Critical coupling of a nanowire in a waveguide ring

A superconducting nanowire lies on a ring waveguide, and the ring is coupled to a straight waveguide, the bus. I derive the fraction A of the power in the bus that the wire absorbs, and the coupling that makes this fraction 1.

1. Premises and conventions

(P1) Fields vary as exp(−iωt) and all materials respond linearly. Bus and ring each carry one mode of one polarisation. I normalise a mode amplitude so that its squared modulus is the power carried.

(P2) Light travels one way round the ring. Neither the coupler nor the ends of the wire reflect or radiate it.

(P3) The coupler is lossless and acts at a point. I choose the phases at its ports so that the self-coupling amplitude r is real and the cross-coupling amplitude is iκ, with κ real and positive and 0 < r < 1. Any phase that the coupler adds to the circulating wave is counted in the round-trip phase φ.

(P4) The wire is uniform and covers a length L of the circumference C. All loss occurs in the wire. I relax this premise in section 7.

(P5) Over the frequencies considered, r and the attenuation in the wire are constant, and φ is linear in ω.

(P6) For a single photon of frequency ω, I identify the absorbed power fraction with the probability of absorption. This probability is the quantity I calculate.

2. One pass along the wire

Let the wire have relative permittivity ε′ + iε″ with ε″ > 0. By Poynting's theorem, the time-averaged power it absorbs per unit length is (ωε₀ε″/2) ∫|E|² dS, where E is the complex electric field amplitude and the integral runs over the cross-section of the wire. A single mode keeps its transverse pattern along the propagation coordinate z, so this integral is proportional to the guided power P(z). Hence

dP/dz = −αP, with α = (ωε₀ε″/2P) ∫|E|² dS,

and the power attenuation coefficient α does not depend on z. Integration gives P(L) = P(0) exp(−αL). The round-trip field transmission is the square root of this power ratio:

a = exp(−αL/2), with 0 < a < 1. (1)

In one pass the wire therefore absorbs the fraction 1 − a² of the power that reaches it.

3. The field in the ring

I call s the amplitude arriving in the bus, s′ the amplitude leaving in the bus, u the amplitude leaving the coupler into the ring, and v the amplitude returning to the coupler. By (P3),

s′ = r s + iκ v,
u = iκ s + r v. (2)

When I add the squared moduli, the cross terms cancel and |s′|² + |u|² = (r² + κ²)(|s|² + |v|²). A lossless coupler thus has κ² = 1 − r². One trip round the ring gives

v = a exp(iφ) u. (3)

If the input is switched on with the ring empty, the first amplitude launched is iκs. Each further trip multiplies an earlier contribution by ra exp(iφ), so after N trips

u = iκs [1 + ra exp(iφ) + … + (ra)^N exp(iNφ)].

Since ra < 1, this geometric series converges to the steady state

u = iκs / [1 − ra exp(iφ)], (4)

which also solves (2) and (3) directly. I insert (3) and (4) into the first line of (2) and define f = s′/s:

f = r − κ² a exp(iφ) / [1 − ra exp(iφ)].

Over the common denominator the numerator is r − (r² + κ²) a exp(iφ). With r² + κ² = 1,

f = [r − a exp(iφ)] / [1 − ra exp(iφ)]. (5)

4. Absorption and critical coupling

Using cos φ = 1 − 2 sin²(φ/2), I write the squared modulus of the denominator as

D = 1 − 2ra cos φ + r²a² = (1 − ra)² + 4ra sin²(φ/2).

By (4) the circulating power is |u|² = (1 − r²)|s|²/D. The wire takes the fraction 1 − a² of it, so

A = (1 − a²)(1 − r²) / [(1 − ra)² + 4ra sin²(φ/2)]. (6)

The same identity applied to the numerator of (5) gives the transmitted fraction T = |f|²:

T = [(r − a)² + 4ra sin²(φ/2)] / [(1 − ra)² + 4ra sin²(φ/2)]. (7)

Because (1 − ra)² − (r − a)² = (1 − a²)(1 − r²), equations (6) and (7) add to A + T = 1. The power absorbed in the wire equals the power missing from the bus, as (P3) and (P4) require.

The absorption is largest where the sine vanishes, at the resonances φ = 2πm with integer m. There

A₀ = (1 − a²)(1 − r²)/(1 − ra)² = 1 − [(r − a)/(1 − ra)]². (8)

Complete absorption means T = 0. The numerator of (7) is a sum of two non-negative terms, so both must vanish. The necessary and sufficient conditions for A = 1 are therefore

φ = 2πm and r = a. (9)

This is critical coupling. In terms of powers it reads κ² = 1 − a² = 1 − exp(−αL): the coupler transfers the same fraction that the wire absorbs in one pass. I made no expansion in αL, so (9) holds for every 0 < a < 1, including a short, weakly absorbing wire.

The two terms of s′ in (2) show how the output vanishes. Under (9) the wave that stays in the bus is rs = as. The wave that leaks out of the ring is iκv = −κ²as/(1 − a²) = −as, and the two cancel. Meanwhile the circulating power exceeds the input by the factor

B = |u|²/|s|² = 1/(1 − a²), (10)

so the single-pass fraction 1 − a² of the circulating power is the whole input.

5. Tolerance of the coupler

On resonance the transmitted amplitude is f₀ = (r − a)/(1 − ra), and A₀ = 1 − f₀². Its derivative, df₀/dr = (1 − a²)/(1 − ra)², is positive, so f₀ rises steadily from −a at r → 0 to 1 at r → 1. Solving for r gives r = (a + f₀)/(1 + af₀), and from this

κ² = (1 − a²)(1 − f₀²)/(1 + af₀)².

If I demand A₀ ≥ 1 − δ² with 0 < δ < a, then f₀ must lie between −δ and δ. The allowed power couplings are

(1 − a²)(1 − δ²)/(1 + aδ)² ≤ κ² ≤ (1 − a²)(1 − δ²)/(1 − aδ)². (11)

For the weak-wire limit I set κ² = gαL and let αL → 0 at fixed g. To first order, 1 − a² = αL and 1 − ra = (1 + g)αL/2, so (8) tends to

A₀ = 4g/(1 + g)².

In this limit the peak absorption is set by the ratio g of coupling to single-pass loss, and it reaches 1 at g = 1.

6. Bandwidth and storage time

Let n be the phase index averaged round the ring, including the section under the wire, so that φ = ωnC/c with c the speed of light in vacuum. A resonance at vacuum wavelength λ₀ = 2πc/ω₀ requires nC = mλ₀. By (P5),

φ = 2πm + (ω − ω₀)τ, with τ = n_g C/c,

where n_g = n + ω dn/dω is the group index and τ is the round-trip time.

Equation (6) falls to half its peak where 4ra sin²(φ/2) = (1 − ra)². The full width in phase is then

Δφ = 4 arcsin[(1 − ra)/(2√(ra))],

provided the argument does not exceed 1. At r = a the argument is (1 − a²)/(2a) = sinh(αL/2), so

Δφ = 4 arcsin[sinh(αL/2)], (12)

which approaches 2αL for small αL. The width in angular frequency is Δω = Δφ/τ. To first order in Δω/ω₀ the width in wavelength is

Δλ = λ₀² Δφ/(2π n_g C). (13)

When the input is switched off, the circulating power falls by (ra)² per trip. At critical coupling this factor is exp(−2αL), so the stored energy decays with the time constant

τ_s = τ/(2αL). (14)

In a given ring, a shorter wire can still absorb everything on resonance, but it does so in a narrower line and with a longer storage time.

I also average (6) over one period of φ. The function 1/D is the squared modulus of the geometric series in section 3. By Parseval's theorem its mean is the sum of (ra)^(2j) over j = 0, 1, 2, …, which is 1/(1 − r²a²). Thus

⟨A⟩ = (1 − a²)(1 − r²)/(1 − r²a²). (15)

Since 1 − r² < 1 − r²a², this mean is below the single-pass value 1 − a². At any coupling the ring therefore absorbs less than a single pass does when the light is spread evenly over a period. At r = a the mean is (1 − a²)/(1 + a²) = tanh(αL/2).

7. Loss outside the wire

I now relax (P4). The rest of the ring has a power attenuation coefficient β and hence a field transmission b = exp[−β(C − L)/2]. I place the wire halfway round the ring, so that each of the two bare arcs transmits the power fraction b.

Equations (3) to (5) hold with a replaced by ab. The power reaching the wire is b|u|², and the wire absorbs the fraction 1 − a² of it. On resonance its share of the input is

η = b(1 − a²)(1 − r²)/(1 − rab)².

I factor this as

η = [b(1 − a²)/(1 − a²b²)] × [(1 − a²b²)(1 − r²)/(1 − rab)²].

The first bracket does not contain r. The second is (8) with ab in place of a, so it reaches its maximum of 1 at r = ab. Therefore

η_max = b(1 − a²)/(1 − a²b²). (16)

The bus is still dark at this coupling, but the wire shares the light with the bare arcs. When both losses tend to zero in a fixed ratio, η_max tends to αL/[αL + β(C − L)].

8. Numerical illustration

I model an NbN wire of length L = 1 µm on a silicon ring that is resonant at λ₀ = 1550 nm. I assume a modal attenuation α = 0.05 µm⁻¹, a phase index n = 2.4, a group index n_g = 4.2 and a resonance order m = 50. The results below belong to this model and its assumed parameters.

The resonance condition gives C = 32.3 µm, a radius of 5.14 µm, and a round-trip time τ = 0.452 ps. From (1), a = 0.9753, and one pass absorbs 4.88 % of the light.

By (9), critical coupling needs r = 0.9753, that is, a power coupling κ² = 4.88 %. Equation (8) then gives A₀ = 1, and by (10) the circulating power is 20.5 times the input.

For a target A₀ ≥ 0.99 I have δ = 0.10, and (11) allows κ² between 4.01 % and 5.93 %. A wire with the same α on a straight waveguide would need the length −ln(δ²)/α = 92.1 µm to reach that target in one pass.

The peak of the resonant absorption moves to weaker coupling as the wire gets shorter, but it always reaches A₀ = 1. I plot (8) against κ² for L = 0.2, 1 and 5 µm at fixed α = 0.05 µm⁻¹. The vertical line marks the critical coupling κ² = 1 − a² = 4.88 % of the 1 µm wire, on either side of which its absorption falls.

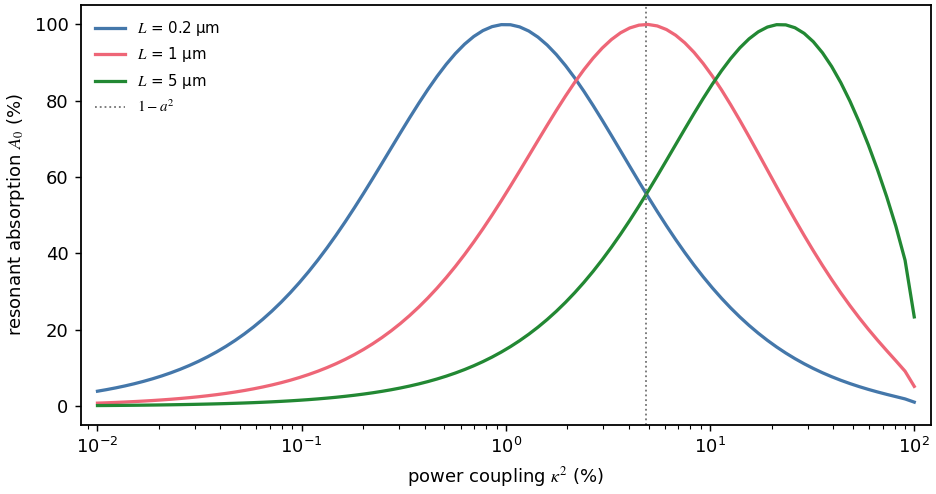

Equations (12) and (13) give Δφ = 0.100 rad, a frequency width Δω/2π = 35.2 GHz and a wavelength width Δλ = 0.282 nm. The storage time (14) is 4.52 ps. The absorption averaged over one period, from (15), is 2.50 %.

Finally I add an assumed background attenuation β = 1 cm⁻¹. The best power coupling moves to κ² = 1 − a²b² = 5.17 %, and by (16) the wire absorbs η_max = 94.1 % of the resonant light, compared with 4.88 % in a single pass.